Electroless Ni–B: how reactant depletion changes the mixed potential and the plating current

The two-line result

A metal surface with no external contact plates in a bath of nickel(II) and dimethylamine borane (DMAB). Our model has two partial reactions, with an assumed yield of n_R = 3 electrons per DMAB molecule and n_M = 2 per nickel atom:

(CH₃)₂NH·BH₃ + 3 H₂O → (CH₃)₂NH + B(OH)₃ + (3/2) H₂ + 3 H⁺ + 3 e⁻
Ni(II) + 2 e⁻ → Ni

It assigns no current and no DMAB consumption to boron incorporation or to cathodic hydrogen evolution, and it omits both reverse reactions. The surface is uniform, at a single potential E, and temperature and pH are fixed. The anodic and cathodic current densities, both counted positive, follow Tafel lines:

i_a = i_R exp[(E − E_R)/b_a],   i_c = i_M exp[−(E − E_M)/b_c].   (1)

Here E_R and E_M are the equilibrium potentials of the reductant and metal couples, and i_R and i_M their exchange current densities, all at bulk composition. The slopes b_a and b_c are potential changes per factor e in current.

Zero net current means i_a = i_c = i_dep, the plating current density, and fixes the mixed potential E_mp. Equating the logarithms in (1) gives a linear equation for E. With the subscript T marking this pure Tafel solution,

E_T = [b_c E_R + b_a E_M + b_a b_c ln(i_M/i_R)]/(b_a + b_c),   (2)

ln i_T = [E_M − E_R + b_a ln i_R + b_c ln i_M]/(b_a + b_c),   (3)

where all three currents are expressed in the same unit.

Where the assumption enters

The equation for E is linear because i_R and i_M were treated as constants. A reaction rate depends on the concentration at the surface, so this step assumes that surface and bulk concentrations are equal. Yet diffusion supplies a reactant only if its concentration at the surface is below that in the bulk. We drop this one assumption and keep the others.

Let u_R and u_M be the ratios of surface to bulk concentration for DMAB and nickel(II). Take each partial reaction to be first order in its own reactant and independent of the other. In (1) we then replace i_R by i_R u_R and i_M by i_M u_M. The potentials E_R and E_M keep their bulk values, since the factors u already carry the concentration dependence.

For transport, take steady diffusion across a stagnant film of thickness δ on a flat surface, with no migration and no reaction in the film. Nickel(II) counts as one dissolved species, and the hydrogen leaves without blocking the surface or disturbing the film. For a reactant with bulk concentration c and diffusion coefficient D, Fick's law gives the flux Dc(1 − u)/δ. Setting it equal to i_dep/(nF), with F the Faraday constant, gives

u_R = 1 − i_dep/L_R,   u_M = 1 − i_dep/L_M,   (4)

with the limiting current densities L_R = n_R F D_R c_R/δ and L_M = n_M F D_M c_M/δ.

The balance with depletion

The algebra that led to (2) and (3) holds with the new prefactors as well. Define

w_a = b_a/(b_a + b_c),   w_c = b_c/(b_a + b_c),   b = b_a b_c/(b_a + b_c),
x_R = i_T/L_R,   x_M = i_T/L_M,   y = i_dep/i_T.

The weights add to 1. Subtracting the old forms of (3) and (2) from the new ones leaves

y = (1 − x_R y)^w_a (1 − x_M y)^w_c,   (5)

ΔE = E_mp − E_T = b ln[(1 − x_M y)/(1 − x_R y)].   (6)

Let x_max be the larger of x_R and x_M. As y rises from 0 to 1/x_max, the right side of (5) falls steadily from 1 to 0. There is therefore one root with positive surface concentrations, and it lies below 1: depletion lowers the plating current.

The first correction

For small x_R and x_M, the logarithm of the right side of (5) is −εy − sy²/2 to second order, where

ε = w_a x_R + w_c x_M,   s = w_a x_R² + w_c x_M².

Exponentiating gives y = 1 − εy − (s − ε²)y²/2 to the same order. Inserting y = 1 on the right, and doing likewise in (6), gives the first correction:

i_dep ≈ i_T (1 − ε),   ΔE ≈ b (x_R − x_M).   (7)

The two depletions add in the current and subtract in the potential. Losing DMAB lowers the anodic line and moves the crossing to a more positive potential, while losing nickel lowers the cathodic line and moves it the other way.

Inserting y = 1 − εy once more, and using s − ε² = w_a w_c (x_R − x_M)², gives the next term:

y ≈ 1 − ε + ε² − w_a w_c (x_R − x_M)²/2.   (8)

Two bounds hold whatever the size of x_R and x_M. The right side of (5) is a weighted geometric mean of u_R and u_M. It is at least the smaller of them, 1 − x_max y, and at most their weighted arithmetic mean, 1 − εy. Solving each inequality for y gives

1/(1 + x_max) ≤ y ≤ 1/(1 + ε).   (9)

If L_R = L_M, the bounds coincide and (6) gives ΔE = 0, although the current is reduced by the factor 1/(1 + ε). Agreement of the mixed potential with (2) therefore does not establish that (3) gives the plating current.

Size in a model DMAB bath

Consider a Ni–B cap growing on a blanket metal film on a wafer. All the following are assumed parameters, so the results belong to the model. Both potentials refer to the same reference electrode.

DMAB: E_R = −1.0 V, i_R = 0.2 mA/cm², b_a = 90 mV, c_R = 30 mol/m³, D_R = 1 × 10⁻⁵ cm²/s.
Nickel: E_M = −0.5 V, i_M = 0.1 mA/cm², b_c = 60 mV, c_M = 100 mol/m³, D_M = 1 × 10⁻⁵ cm²/s.
Stagnant film: δ = 50 µm.

Equations (2) and (3) give E_T = −0.725 V and i_T = 4.25 mA/cm². The limiting current densities are L_R = 17.4 mA/cm² and L_M = 38.6 mA/cm², so x_R = 0.245 and x_M = 0.110. With w_a = 0.60 and w_c = 0.40 we get ε = 0.191, of which DMAB contributes 77 %.

The first correction (7) thus lowers the current by 19.1 % and, with b = 36 mV, raises the potential by 4.84 mV. The numerical root of (5) is y = 0.838, between the bounds 0.803 and 0.840 from (9). It gives i_dep = 3.56 mA/cm², a loss of 16.2 %, and ΔE = 4.78 mV. The surface concentrations are 79.5 % of bulk for DMAB and 90.8 % for nickel.

Both x_R and x_M are proportional to δ. For this and three other assumed film thicknesses:

δ (µm)    ε    y from (7)    y from (8)    y from (5)    ΔE from (6) (mV)
5    0.019    0.981    0.981    0.981    0.48
20    0.076    0.924    0.929    0.929    1.93
50    0.191    0.809    0.843    0.838    4.78
200    0.763    0.237    0.785    0.557    18.22

The first-order loss reaches 1 % at δ = 2.6 µm. In the last row both truncated series miss the root by more than a third of its value, whereas the upper bound 1/(1 + ε) exceeds it by 1.8 %.

How thick can the film be before the truncated series fail? The plot compares the root y of (5) with the series (7) and (8) and the bounds (9) for δ up to 200 µm, with all other parameters of the bath held fixed. At the marked δ = 50 µm the first-order line has already dropped below the root, and (8), still close there, later turns upward near 140 µm, while the root keeps falling and stays just under the upper bound throughout.

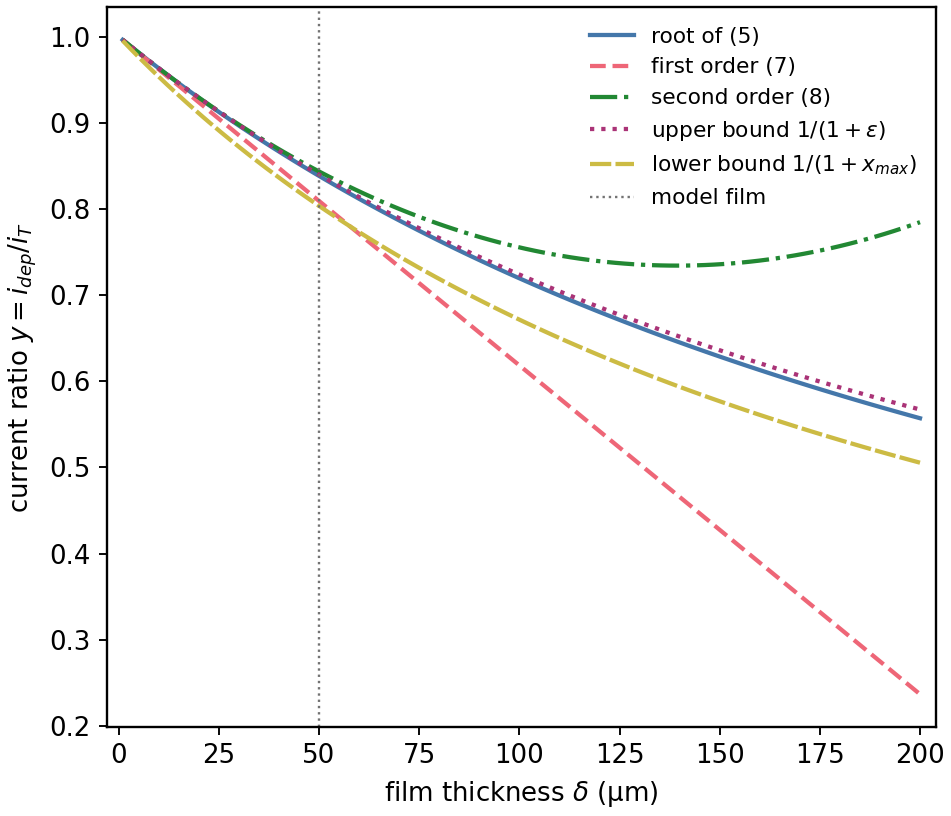

A consequence for small features

Take an isolated hemispherical seed of radius r₀ on an inert plane in a still bath, with the diffusion field steady at the current radius. At distance r from its centre, the solution of Laplace's equation for the concentration is c[1 − (1 − u)r₀/r]. The flux to the surface is Dc(1 − u)/r₀, so (4) to (9) apply with δ replaced by r₀.

For an assumed r₀ = 1 µm, (5) gives y = 0.996. For deposits of equal density, Faraday's law makes the growth rate proportional to i_dep. The blanket layer under its 50 µm stagnant film then thickens 15.9 % more slowly than the seed in the same bath, whereas (3), which contains no length, gives both the same rate.